The classical cutoff of high-harmonic emission

Student: I have seen the cutoff written as hν = I_p + 3.17 U_p. The first term looks like an ionisation energy. Where does the odd number in front of U_p come from?

Lecturer: From Newton's equation and one maximisation. First the premises.
(a) The laser field is linearly polarised along x, uniform over the electron's path, and has constant amplitude: E(t) = E cos ωt, with E > 0.
(b) The electron has charge −e, with e > 0, and mass m. It moves non-relativistically, and the magnetic force is left out.
(c) It is freed at time t₀ at the ion's position x = 0, with zero velocity. The ion stays fixed.
(d) Between release and return, the laser field supplies the only force.
(e) On return to x = 0 it may drop into the level it left, which lies I_p below the ionisation threshold and is not shifted by the field. All the energy set free goes into one photon.

Student: Premise (d) removes the ion's attraction, yet (e) needs the ion to catch the electron.

Lecturer: The model assigns the ion two roles, at release and at capture, and none in between. The result holds under that division. Now solve the motion:

m d²x/dt² = −eE cos ωt.

Write φ = ωt and φ₀ = ωt₀. Integrating once from t₀, with zero initial velocity, gives

v = −(eE/mω)(sin φ − sin φ₀).   (1)

Integrating again, with x = 0 at t₀, gives

x = (eE/mω²)[cos φ − cos φ₀ + (φ − φ₀) sin φ₀].   (2)

Student: And U_p?

Lecturer: It is the cycle-averaged kinetic energy of the oscillating part of (1), whose velocity amplitude is eE/mω. Since sin² averages to 1/2 over a cycle,

U_p = (m/2)(eE/mω)² × 1/2 = e²E²/(4mω²).   (3)

Here E is the peak field, not its root-mean-square value. The full kinetic energy from (1) is then

K = (m/2)v² = 2U_p (sin φ − sin φ₀)².   (4)

Student: Then I can finish it. The difference of two sines reaches 2 in magnitude, so the maximum is 8U_p.

Lecturer: Check whether that electron comes back. A difference of magnitude 2 needs φ₀ = π/2, up to a shift by π, which reverses the signs of x and v and leaves K unchanged. For φ₀ = π/2 the bracket in (2) is cos φ + φ − π/2. Its derivative, 1 − sin φ, is never negative and vanishes at isolated points, so the bracket increases strictly from zero. The electron never returns.

Student: Then release it at the field's peak, where the force is largest.

Lecturer: With φ₀ = 0 the bracket is cos φ − 1. The first return is at φ = 2π, where (1) gives v = 0. So K = 0 there. We have to maximise (4) subject to x = 0, and neither guess does that.

Student: That constraint is transcendental. Surely you now hand it to a computer?

Lecturer: For one root at the end. First we eliminate a variable exactly. Use the midpoint and half the difference of the two phases:

μ = (φ + φ₀)/2,  θ = (φ − φ₀)/2 > 0.

The sum formulas give cos φ − cos φ₀ = −2 sin μ sin θ and sin φ − sin φ₀ = 2 cos μ sin θ. Since φ₀ = μ − θ, the return condition x = 0 becomes

−2 sin μ sin θ + 2θ sin(μ − θ) = 0.

Expand sin(μ − θ), divide by 2θ and collect the terms in sin μ:

sin μ (cos θ − sin θ/θ) = cos μ sin θ.

Define q(θ) = sin θ/θ − cos θ. Then

cos μ sin θ = −q sin μ.   (5)

Square (5) and replace sin²μ by 1 − cos²μ:

cos²μ = q²/(sin²θ + q²).   (6)

Student: You divided by sin²θ + q². Could it be zero?

Lecturer: That would need sin θ = 0, so θ = nπ with n a positive integer. But there q = −cos nπ, which has magnitude 1. So the sum is positive. Insert sin φ − sin φ₀ = 2 cos μ sin θ and (6) into (4):

K/U_p = 8 cos²μ sin²θ = 8 q² sin²θ/(sin²θ + q²).   (7)

Each θ > 0 has a solution μ of (5), unique up to a multiple of π. Hence (7) covers every release phase that leads to a return, and every later return as well. One variable is left.

Student: I still worry about the later returns. An electron that stays out for many cycles might collect more energy.

Lecturer: Let us bound them. Put a = sin²θ and b = q². Because (a + b)² − 4ab = (a − b)² ≥ 0, equation (7) gives

K/U_p = 8ab/(a + b) ≤ 2(a + b).

Expanding q² and using sin²θ + cos²θ = 1,

a + b = 1 − sin 2θ/θ + sin²θ/θ² ≤ 1 + 1/θ + 1/θ².

An electron that is out for at least one full period has φ − φ₀ ≥ 2π, so θ ≥ π. Therefore

K/U_p ≤ 2(1 + 1/π + 1/π²) = 2.84.   (8)

We shall find a larger value at θ < π, and that will exclude all these long excursions.

Student: Fine. But in 0 < θ < π there may be several peaks. How do you know that you have the highest?

Lecturer: By showing that there is one. In this interval sin θ > 0. Also

θq = sin θ − θ cos θ = ∫₀^θ y sin y dy > 0,   (9)

so q > 0. Equation (7) can then be written K/U_p = 8/H, with

H(θ) = 1/sin²θ + 1/q²,   (10)

and maximising K means minimising H. Take 0 < θ ≤ π/2 first. Differentiating q gives

q′ = sin θ − (sin θ − θ cos θ)/θ².

In the integral (9) we have sin y ≤ sin θ, so the integral is at most (θ²/2) sin θ. It follows that q′ ≥ (1/2) sin θ > 0. So q increases, sin θ increases too, and H decreases strictly up to π/2.

Student: And beyond π/2 the sine falls while q may still rise. That is where two minima could hide.

Lecturer: Convexity excludes them. Differentiate q once more:

q″ = (2/θ² − 1)q.   (11)

For θ ≥ π/2 we have θ² ≥ π²/4 > 2, so q″ < 0. The second derivatives of the two terms in H are

(1/sin²θ)″ = 2/sin²θ + 6 cos²θ/sin⁴θ > 0,
(1/q²)″ = 6q′²/q⁴ − 2q″/q³ > 0.

Thus H is strictly convex on π/2 ≤ θ < π. Its slope at π/2 is −2q′/q³ < 0, and H grows without bound as θ approaches π. A strictly convex function with these end properties has one minimum, and it lies inside the interval.

Student: Now the computer?

Lecturer: Now the root. Setting H′ = 0 gives

cos θ/sin³θ + q′/q³ = 0,   (12)

whose root between π/2 and π is θ* = 2.0428. Equation (7) at this root gives

K_max = 3.1731 U_p.   (13)

This exceeds the bound (8), so it is the maximum over all returns.

How does the energy at return depend on the time the electron has spent away from the ion? The plot shows K/U_p from (7) against this time, which is θ/π in laser periods, together with the bound (8) that holds from one full period onwards. Only the first peak, at 0.650 of a period, rises above the bound, and all later peaks stay below it.

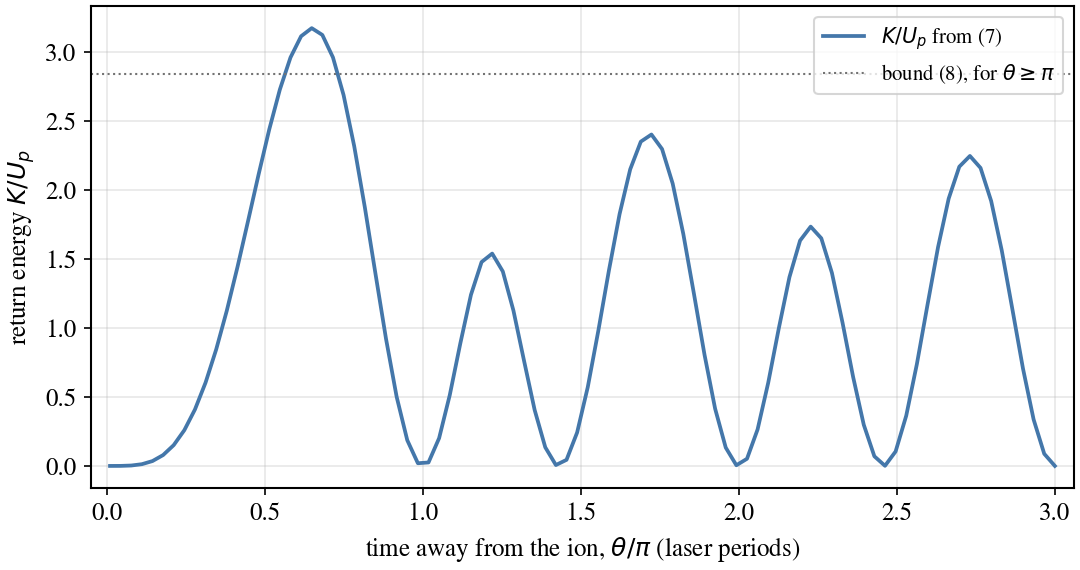

Student: When was this electron released?

Lecturer: Equation (5) gives tan μ = −sin θ/q. Choose the branch μ = π − arctan(sin θ/q). Then

φ₀ = μ − θ = π − arctan(sin θ/q) − θ,  φ = μ + θ.   (14)

At θ* the release phase is 18.0° after a field maximum, and the return phase is 252°. The electron is out for a fraction θ*/π = 0.650 of a laser period. At release the field stands at cos φ₀ = 0.951 of its peak.

Student: One more objection. Perhaps this electron had already passed the ion on an earlier return and could have been captured there.

Lecturer: Differentiate (14) with respect to θ:

dφ₀/dθ = −2q sin θ/[θ(sin²θ + q²)] < 0 for 0 < θ < π.

As θ runs from 0 to π, φ₀ falls strictly from π/2 to 0. Two different values of θ in this interval therefore belong to different release phases, even after shifts by π. An earlier return of our electron would have the same φ₀ and a smaller θ, which is impossible. So this is its first return.

Student: Then the photon energy. The laser field is still on at the return. Does the electron not have potential energy in it as well?

Lecturer: In the uniform field that energy is eEx cos ωt, since minus its x-derivative is the force −eE cos ωt. At x = 0 it vanishes at every instant. The returning electron therefore lies K above the ionisation threshold. By premise (e) it ends I_p below the threshold, and energy conservation gives hν = I_p + K. With (13), the largest photon energy is

hν_max = I_p + 3.17 U_p,  U_p = e²E²/(4mω²).   (15)

Student: In a singly ionised tin plume, is I_p the ionisation energy of the neutral atom?

Lecturer: No. The emitter is a singly charged ion before release. The electron leaves a doubly charged ion behind and later returns to it. So I_p is the energy needed to remove one electron from the singly charged ion.

Student: Give me numbers, then, for an 800 nm driver.

Lecturer: We take a model plume of singly charged ions with an assumed I_p of 15 eV. The driver has a wavelength of 800 nm and a given peak intensity of 2 × 10¹⁴ W/cm², where intensity means the cycle average. We give the plume a refractive index of 1, so for a plane wave the intensity J and the peak field obey J = ε₀cE²/2. The peak field is

E = √(2J/(ε₀c)) = 38.8 V/nm.

With ω = 2πc/λ, equation (3) becomes

U_p = e²Jλ²/(8π²ε₀mc³) = 12.0 eV.

The greatest return energy is K_max = 37.9 eV. Adding the assumed I_p gives

hν_max = 52.9 eV,

which corresponds to a wavelength of 23.4 nm and to 34.1 times the photon energy of the driver.

Student: And the time that the electron spends away from the ion?

Lecturer: It is 2θ*/ω = 1.74 fs. The cutoff energy belongs to the model ion with its assumed I_p. The factor 3.17 in front of U_p contains neither I_p nor the intensity nor the wavelength, because equation (7) depends on θ alone.